# Local v-representability on a lattice: Kohn's theorem

## Premises and claim

I want to invert the map from site potentials to ground-state densities near one reference density. I take $M\ge 2$ sites with one spatial orbital each and a fixed number $N$ of electrons, $0<N<2M$, so the state space has a finite dimension $D$. The occupation operators $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$ are Hermitian, commute with each other, have the eigenvalues 0, 1 or 2, and add up to $N$. For a real vector $u$ with $M$ components I write $\hat u=\sum_i u_i\hat n_i$. A dot is the Euclidean scalar product, $|u|$ is the Euclidean norm, and $\mathbf 1=(1,\dots,1)$.

**Premise 1.** The Hamiltonian is

$$\hat H(v)=\hat H_{\rm int}+\hat v=\hat H_{\rm int}+\sum_i v_i\hat n_i ,$$

where $\hat H_{\rm int}$ is a fixed Hermitian operator containing hopping and interaction, and $v_i$ is the real potential energy of an electron on site $i$. I call the lowest eigenvalue $E(v)$.

**Premise 2.** At a reference potential $v^0$ the ground state is nondegenerate in the whole $N$-electron space, spin included. I denote the orthonormal eigenstates of $\hat H(v^0)$ by $|k\rangle$ and their energies by $E_0<E_1\le E_2\le\dots$. The gap is $g=E_1-E_0>0$, and the reference density is $n^0_i=\langle0|\hat n_i|0\rangle$.

**Premise 3.** Every null vector of the matrix

$$\chi_{ij}=2\,\mathrm{Re}\sum_{k=1}^{D-1}\frac{\langle0|\hat n_i|k\rangle\langle k|\hat n_j|0\rangle}{E_0-E_k}\tag{1}$$

is a multiple of $\mathbf 1$.

Adding $c\mathbf 1$ to $v$ adds the number $cN$ to the Hamiltonian and changes no eigenstate. I remove this freedom by taking potentials, $v^0$ included, from the zero-sum space

$$Z=\{u:\ \mathbf 1\cdot u=0\}.$$

All densities lie in the plane $\mathbf 1\cdot n=N$, so differences of densities lie in $Z$ too. Both sides of the map therefore have dimension $M-1$. I call a density *pure-state v-representable* if it is the density of a ground-state vector of some $\hat H(v)$.

**Claim.** Under Premises 1 to 3, every density $n=n^0+\delta n$ with $\delta n\in Z$ small enough is the density of a nondegenerate ground state. Its potential is unique up to a constant, depends analytically on $n$, and in the zero-sum gauge differs from $v^0$ by $\delta v=\chi^{-1}\delta n+O(|\delta n|^2)$, with the inverse taken on $Z$.

## Step 1. The gap stays open

I change the potential by $w\in Z$. The operator $\hat w$ is diagonal in the occupation basis, with eigenvalues $\sum_i w_im_i$, where $m$ is a pattern of site occupations. Let $a$ and $b$ be the smallest and largest of these eigenvalues. Two patterns differ by at most 2 on each site, so $b-a\le2\sum_i|w_i|$.

By Weyl's inequality for Hermitian matrices, adding $\hat w$ shifts each eigenvalue, counted in ascending order, by an amount between $a$ and $b$. The lowest level rises by at most $b$ and the next one by at least $a$. Hence the gap at $v^0+w$ obeys

$$g(v^0+w)\ \ge\ g-2\sum_i|w_i| .\tag{2}$$

The ground state is therefore nondegenerate on the open set

$$B=\Big\{w\in Z:\ 2\sum_i|w_i|<g\Big\}.$$

The same inequality shows that the ordered eigenvalues are continuous functions of $v$.

## Step 2. The density is analytic in the potential

The characteristic polynomial $p(z,v)=\det[z-\hat H(v)]$ is a real polynomial in $z$ and the $v_i$. Where the ground state is nondegenerate, $E(v)$ is a simple root, so $\partial_zp\ne0$ there. The analytic implicit function theorem gives a real-analytic branch of roots through this point, and by continuity of the ordered eigenvalues that branch is $E(v)$.

For the state I use the adjugate matrix. In an eigenbasis of $\hat H(v)$, with eigenvalues $E_l(v)$, the adjugate of $z-\hat H(v)$ is diagonal, and its $k$-th entry is $\prod_{l\ne k}[z-E_l(v)]$. At $z=E(v)$ each entry with $k\neq0$ contains a vanishing factor, while the entry with $k=0$ equals $\partial_zp$. The projector on the ground state is thus

$$\hat P(v)=\left.\frac{\mathrm{adj}[z-\hat H(v)]}{\partial_zp(z,v)}\right|_{z=E(v)} .$$

Numerator and denominator are polynomials in analytic functions, and the denominator does not vanish. So $\hat P(v)$ and the density

$$n_i(v)=\mathrm{tr}\,[\hat P(v)\hat n_i]$$

are real-analytic for $v-v^0\in B$. Close to $v^0$ I also have an analytic normalised ground state,

$$|\psi(v)\rangle=\frac{\hat P(v)|0\rangle}{\sqrt{\langle0|\hat P(v)|0\rangle}} .$$

Its overlap with $|0\rangle$ is real, which fixes the phase.

## Step 3. The Jacobian is the matrix (1)

I put $v=v^0+su$ and differentiate $[\hat H(v)-E(v)]|\psi(v)\rangle=0$ with respect to $s$ at $s=0$. With a prime for this derivative,

$$[\hat H(v^0)-E_0]\,|\psi'\rangle=-(\hat u-E')\,|0\rangle .$$

Projection on $\langle0|$ annihilates the left side and gives $E'=u\cdot n^0$. The same argument works at any potential with a nondegenerate ground state, so

$$\frac{\partial E}{\partial v_i}=n_i(v).\tag{3}$$

Projection on $\langle k|$ with $k\ge1$ gives

$$\langle k|\psi'\rangle=\frac{\langle k|\hat u|0\rangle}{E_0-E_k}.$$

The remaining component $\langle0|\psi'\rangle$ is zero: its real part vanishes by normalisation and its imaginary part by my choice of phase. The derivative of $n_i=\langle\psi|\hat n_i|\psi\rangle$ is then

$$n_i'=2\,\mathrm{Re}\,\langle0|\hat n_i|\psi'\rangle
=2\,\mathrm{Re}\sum_{k\ge1}\frac{\langle0|\hat n_i|k\rangle\langle k|\hat u|0\rangle}{E_0-E_k}
=\sum_j\chi_{ij}u_j .$$

Thus $\chi_{ij}=\partial n_i/\partial v_j=\partial^2E/\partial v_i\partial v_j$ at $v^0$. I write $\chi(v)$ for the same matrix built from the eigenstates of $\hat H(v)$, and keep plain $\chi$ for $\chi(v^0)$. By Step 2, $\chi(v)$ is continuous for $v-v^0\in B$.

## Step 4. Sign and null space

Exchanging $i$ and $j$ in (1) turns each term into its complex conjugate, so $\chi$ is real and symmetric. For a real vector $u$ its quadratic form is

$$u\cdot\chi u=-2\sum_{k\ge1}\frac{|\langle k|\hat u|0\rangle|^2}{E_k-E_0}\ \le\ 0 ,\tag{4}$$

because each denominator is positive by Premise 2.

**Lemma.** For a nondegenerate ground state the following statements are equivalent:

1. $\chi u=0$.
2. $u\cdot\chi u=0$.
3. $\hat u|0\rangle=c\,|0\rangle$ for some number $c$.

The first implies the second on taking the scalar product with $u$. If the second holds, all terms in (4) vanish, since they have one sign. Then $\hat u|0\rangle$ has no component along any excited state, which is the third statement. If the third holds, $\langle k|\hat u|0\rangle=0$ for all $k\ge1$, and (1) gives $\chi u=0$. This closes the circle.

For $u=\mathbf 1$ the operator $\hat u$ is the number $N$, so $\chi\mathbf 1=0$. By symmetry $\mathbf 1\cdot\chi u=0$ for every $u$, and $\chi$ maps $Z$ into $Z$. A nonzero vector of $Z$ is not a multiple of $\mathbf 1$. By Premise 3 and the lemma, (4) is strictly negative for it. Hence **$\chi$ is negative definite on $Z$**. I call the smallest magnitude of its $M-1$ eigenvalues there $\kappa$. The inverse on $Z$ exists, is negative definite, and has the operator norm

$$\|\chi^{-1}\|=1/\kappa .$$

The gap bounds the response from the other side. I define the vectors $|\phi_i\rangle=(\hat n_i-n_i^0)|0\rangle$ and the covariance matrix $C_{ij}=\langle\phi_i|\phi_j\rangle$, with largest eigenvalue $c_{\max}$. Completeness gives $u\cdot Cu=\sum_{k\ge1}|\langle k|\hat u|0\rangle|^2$. Replacing each denominator in (4) by $g$, I find for $u\in Z$

$$\kappa\,|u|^2\ \le\ -u\cdot\chi u\ \le\ \frac{2c_{\max}}{g}\,|u|^2 .\tag{5}$$

At fixed covariance, a smaller gap raises this upper bound, and it shrinks the set $B$ on which (2) guarantees nondegeneracy.

## Step 5. Inverting the map

Consider

$$f(w)=n(v^0+w)-n^0 ,\qquad f:B\to Z .$$

This is an analytic map between spaces of equal finite dimension, with $f(0)=0$ and the invertible Jacobian $\chi$ at the origin. These are the conditions of the inverse function theorem. It follows that $f$ maps an open neighbourhood of $0$ in $Z$ one-to-one onto another such neighbourhood, and that the inverse is analytic with Jacobian $\chi^{-1}$ at the origin.

I also want a construction of the potential and a bound on the remainder, so I write out the contraction behind the theorem. For a given $\delta n\in Z$, the solutions of $f(w)=\delta n$ are the fixed points of

$$T(w)=w+\chi^{-1}\,[\delta n-f(w)] .\tag{6}$$

The Jacobian of $T$ on $Z$ is $1-\chi^{-1}\chi(v^0+w)$. It is independent of $\delta n$, continuous in $w$, and zero at $w=0$. I can therefore choose a radius $\rho>0$ such that the closed ball $|w|\le\rho$ lies in $B$ and

$$\|1-\chi^{-1}\chi(v^0+w)\|\le\tfrac12\qquad\text{for }|w|\le\rho .\tag{7}$$

The ball is convex, so the mean value inequality gives $|T(w)-T(\tilde w)|\le\tfrac12|w-\tilde w|$ in it. Since $T(0)=\chi^{-1}\delta n$,

$$|T(w)|\le\frac{|\delta n|}{\kappa}+\frac{|w|}{2}.$$

For $|\delta n|<\kappa\rho/2$ the map $T$ thus sends the ball into itself. By Banach's fixed-point theorem it has a single fixed point $\delta v$ in the ball, and the iteration $w^{(l+1)}=T(w^{(l)})$, started from $w^{(0)}=0$, converges to it. Putting $w=\delta v$ in the last inequality gives

$$|\delta v|\le\frac{2|\delta n|}{\kappa}<\rho .$$

The fixed point lies in $B$, so its ground state is nondegenerate. Every density in

$$\Omega=\{n^0+\delta n:\ \delta n\in Z,\ |\delta n|<\kappa\rho/2\}$$

is therefore pure-state v-representable, by the potential $v(n)=v^0+\delta v$.

Condition (7) has a second consequence. By the Neumann series, $\chi^{-1}\chi(v^0+w)$ is invertible on $Z$, and so is $\chi(v^0+w)$. Premises 2 and 3 thus hold at each $v(n)$ with $n\in\Omega$. The inverse function theorem applies at each of these points, and $v(n)$ is analytic throughout $\Omega$.

For the remainder, Taylor's theorem on the compact ball supplies a constant $L$ with $|f(w)-\chi w|\le L|w|^2$. From $f(\delta v)=\delta n$ I get $\delta v-\chi^{-1}\delta n=\chi^{-1}[\chi\,\delta v-f(\delta v)]$. Taking norms and using the bound on $|\delta v|$,

$$\boxed{\ \delta v=\chi^{-1}\delta n+r,\qquad |r|\le\frac{4L}{\kappa^3}\,|\delta n|^2\ }\tag{8}$$

## Step 6. No distant potential gives the same density

Step 5 gives uniqueness within the ball, and I now extend it to all potentials. Let $n\in\Omega$, let $v=v(n)$, and let $|\psi\rangle$ be the ground state of $\hat H(v)$. Suppose that another real potential $\tilde v$ has a ground state with the same density $n$. I allow that state to be degenerate or mixed, and describe it by a density operator $\hat\Gamma$.

The two Hamiltonians differ by a potential, whose expectation value is fixed by $n$. Using each state as a trial state for the other Hamiltonian, the variational principle gives

$$\mathrm{tr}\,[\hat\Gamma\hat H(v)]-E(v)=E(\tilde v)-E(v)+(v-\tilde v)\cdot n\ \ge0 ,$$

$$\langle\psi|\hat H(\tilde v)|\psi\rangle-E(\tilde v)=E(v)-E(\tilde v)+(\tilde v-v)\cdot n\ \ge0 .$$

These two nonnegative numbers add up to zero, so both vanish. The first equality means that $\hat\Gamma$ is supported in the ground space of $\hat H(v)$. That space has dimension one, so $\hat\Gamma=|\psi\rangle\langle\psi|$. The second means that $|\psi\rangle$ is a ground state of $\hat H(\tilde v)$ as well. Subtracting the two eigenvalue equations,

$$\sum_i(\tilde v_i-v_i)\,\hat n_i\,|\psi\rangle=[E(\tilde v)-E(v)]\,|\psi\rangle .$$

By the lemma, applied at $v$, the difference $\tilde v-v$ is a null vector of $\chi(v)$. Premise 3 holds at $v$ by Step 5, so $\tilde v-v$ is a multiple of $\mathbf 1$. This completes the proof of the claim under Premises 1 to 3.

## Step 7. Consequence for the constrained search

The constrained-search functional is the minimum over normalised states with density $n$,

$$F(n)=\min_{\Psi\to n}\langle\Psi|\hat H_{\rm int}|\Psi\rangle .$$

For $n\in\Omega$, $v=v(n)$ and any such $\Psi$,

$$\langle\Psi|\hat H_{\rm int}|\Psi\rangle=\langle\Psi|\hat H(v)|\Psi\rangle-v\cdot n\ \ge\ E(v)-v\cdot n .$$

The ground state of $\hat H(v)$ has density $n$ and attains the bound. The inequality holds for mixed states too, so the pure-state and ensemble searches agree on $\Omega$:

$$F(n)=E(v(n))-v(n)\cdot n .\tag{9}$$

This is analytic in $n$. In its differential the terms containing $dv$ cancel by (3), leaving $dF=-v(n)\cdot dn$. Differentiating once more and using (8), I obtain

$$F(n^0+\delta n)-F(n^0)+v^0\cdot\delta n=-\tfrac12\,\delta n\cdot\chi^{-1}\delta n+O(|\delta n|^3).\tag{10}$$

The Hessian of $F$ on $Z$ is the positive definite matrix $-\chi^{-1}$.

## Step 8. The premises hold for an open Hubbard chain

I now specialise to an open chain with even $N$, hopping $t>0$ and real on-site interaction $U$:

$$\hat H_{\rm int}=-t\sum_{i=1}^{M-1}\sum_\sigma\big(\hat c^\dagger_{i\sigma}\hat c_{i+1,\sigma}+\hat c^\dagger_{i+1,\sigma}\hat c_{i\sigma}\big)+U\sum_{i=1}^M\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

I work first in the sector $N_\uparrow=N_\downarrow=N/2$. In each basis state I put the spin-up creation operators to the left of the spin-down ones, each group in ascending site order. A hop between neighbours preserves this order, so every off-diagonal element of $\hat H(v)$ is $-t$ or zero. Any configuration can be reached by such hops from the one with all electrons packed to the left, so the matrix is irreducible. For a large enough constant $c$, the matrix $c-\hat H(v)$ is also nonnegative. The Perron–Frobenius theorem then says that the lowest state of this sector is nondegenerate and can be chosen with all amplitudes strictly positive.

**Premise 2.** The Hamiltonian commutes with the total spin, so this state has a definite spin. It overlaps a configuration with $N/2$ doubly occupied sites, which is a singlet, so it is a singlet itself. For even $N$ every spin multiplet has a member in the sector considered. The state is therefore the nondegenerate ground state of the whole space, and the gap within the sector equals $g$.

**Premise 3.** Let $\chi u=0$. By the lemma $\hat u|0\rangle=c|0\rangle$. Since $\hat u$ is diagonal and no amplitude vanishes, $\sum_iu_im_i=c$ for every configuration of the sector. Because $1\le N/2\le M-1$, for any two sites $i\neq j$ there is a configuration with a spin-up electron on $i$ and none on $j$. Moving that electron to $j$ changes the sum by $u_j-u_i$, which must be zero. So $u$ is constant.

Neither argument depends on $v$. For this chain the theorem holds around every finite potential, and the ground-state densities form an open subset of the plane $\mathbf 1\cdot n=N$.

Premise 3 does not follow from Premise 2, as the case $t=0$ shows. I take two sites, two electrons and $v=(-\Delta/2,\Delta/2)$ with $\Delta>U>0$. The patterns $(2,0)$, $(1,1)$ and $(0,2)$ have the energies $U-\Delta$, $0$ and $U+\Delta$. The ground state $(2,0)$ is nondegenerate, but it is an eigenstate of both occupations, so $\chi=0$. All $\Delta>U$ give the same density, and uniqueness fails.

## Numerical illustration: an ionic Hubbard chain

I model a donor–acceptor stack by the chain of Step 8 with $M=N=4$ and $v_i^0=(-1)^i\Delta/2$. Odd sites are donors and even sites are acceptors. Without hopping, the neutral pattern $(2,0,2,0)$ has the energy $2U-2\Delta$ and the ionic pattern $(1,1,1,1)$ has the energy zero. I place the model where these are equal, with the assumed parameters $t$ = 0.1 eV, $U$ = 1.5 eV and $\Delta$ = 1.5 eV. All results below belong to this model.

The sector $N_\uparrow=N_\downarrow=2$ has $\binom42^2=36$ states. Diagonalising it gives $E_0$ = −0.318 eV and a gap $g$ = 123 meV, which is the fraction 0.082 of $U$.

To evaluate (1), I note that $\hat H(v^0)-E_0+t\,|0\rangle\langle0|$ is invertible and has the eigenvalue $E_k-E_0$ on each excited state. The vectors $|\phi_j\rangle$ are orthogonal to $|0\rangle$, so the sum over states is

$$\chi_{ij}=-2\,\mathrm{Re}\,\langle\phi_i|\big[\hat H(v^0)-E_0+t\,|0\rangle\langle0|\big]^{-1}|\phi_j\rangle .$$

The reference density and the response matrix, the latter in eV⁻¹, are:

| Site $i$ | $n_i^0$ | $\chi_{i1}$ | $\chi_{i2}$ | $\chi_{i3}$ | $\chi_{i4}$ |
|---|---|---|---|---|---|
| 1, donor | 1.5567 | -2.062 | 1.445 | -0.046 | 0.663 |
| 2, acceptor | 0.5001 | 1.445 | -1.498 | 0.099 | -0.046 |
| 3, donor | 1.4999 | -0.046 | 0.099 | -1.498 | 1.445 |
| 4, acceptor | 0.4433 | 0.663 | -0.046 | 1.445 | -2.062 |

As a check on Step 3, I change $v_1$ by ±0.1 meV and diagonalise again. The central difference of $n_1$ is -2.062 eV⁻¹, in agreement with $\chi_{11}$.

The occupation $n_1$ falls monotonically as $v_1$ is raised, so each of its values belongs to a single $v_1$, and near $v^0$ it follows the tangent of slope $\chi_{11}$. In the plot I hold $t$, $U$ and the other three site potentials at their reference values. The vertical lines at $|v_1-v_1^0|=g/3$ = 41 meV mark where this change, shifted to zero sum, leaves the set $B$; for this chain, Step 8 keeps the ground state nondegenerate beyond them as well.

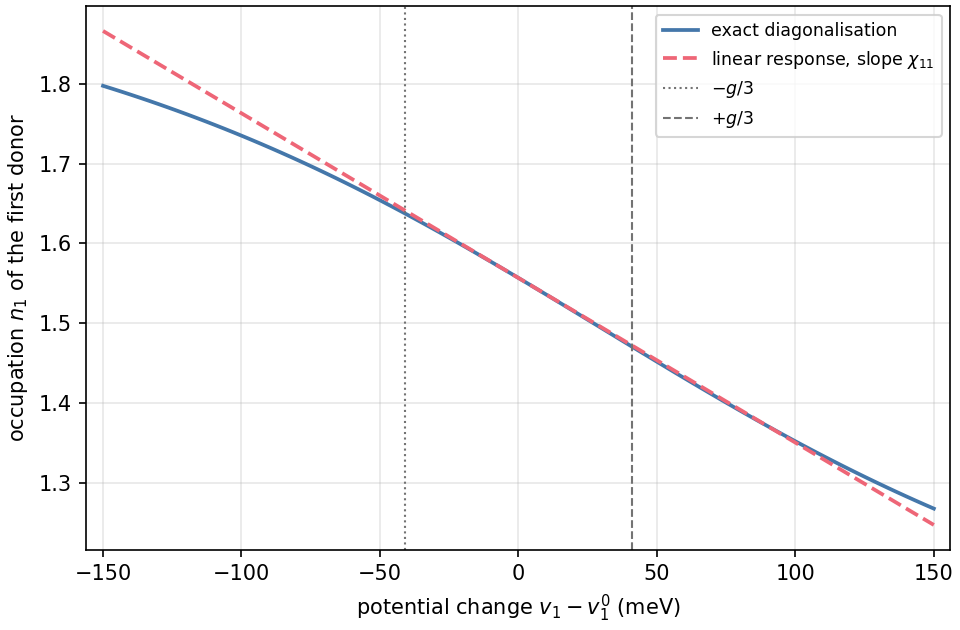

Besides the zero that belongs to $\mathbf 1$, the eigenvalues of $\chi$ are −3.75, −2.80 and −0.566 eV⁻¹. All three are negative, and their magnitudes lie below the bound (5), which is $2c_{\max}/g$ = 8.03 eV⁻¹. The norm of the inverse is $1/\kappa$ = 1.77 eV.

Now I prescribe a density. I move $q$ = 0.01 electrons from the first donor to its neighbouring acceptor and hold the other two occupations fixed, so $\delta n=q\,(-1,1,0,0)$. The first iterate of (6) is the linear estimate $w^{(1)}=\chi^{-1}\delta n$. I carry out three more iterations, each with a new diagonalisation:

| Site $i$ | Target density | $w_i^{(1)}$ in meV | $w_i^{(4)}$ in meV |
|---|---|---|---|
| 1 | 1.5467 | 2.035 | 2.020 |
| 2 | 0.5101 | -4.686 | -4.696 |
| 3 | 1.4999 | 1.112 | 1.125 |
| 4 | 0.4433 | 1.539 | 1.552 |

The potential rises on the donor that loses charge relative to the acceptor that gains it, as $\delta n\cdot\chi^{-1}\delta n<0$ requires. The density residual $|\delta n-f(w^{(l)})|$ takes the values 3.3 × 10⁻⁵, 4.1 × 10⁻⁷, 4.7 × 10⁻⁹ and 5.6 × 10⁻¹¹ for $l=1,2,3,4$. The linear estimate differs from $w^{(4)}$ by 0.47 percent in norm. Halving $q$ divides the residual of the linear estimate by 3.88, where a purely quadratic remainder would give 4.

For the last iterate, $2\sum_i|w_i^{(4)}|$ = 18.8 meV is smaller than $g$, so this potential lies in $B$. Inequality (2) guarantees a gap of at least 104 meV, and the diagonalisation gives 122 meV. By Steps 6 and 8, every potential that has the density of this iterate as a ground-state density equals $v^0+w^{(4)}$ up to a constant.

Finally I evaluate (9) with $v^0+w^{(4)}$ for the potential of the target density. The left side of (10) is then 0.03359 meV, and the quadratic term $-\tfrac12\,\delta n\cdot\chi^{-1}\delta n$ is 0.03361 meV.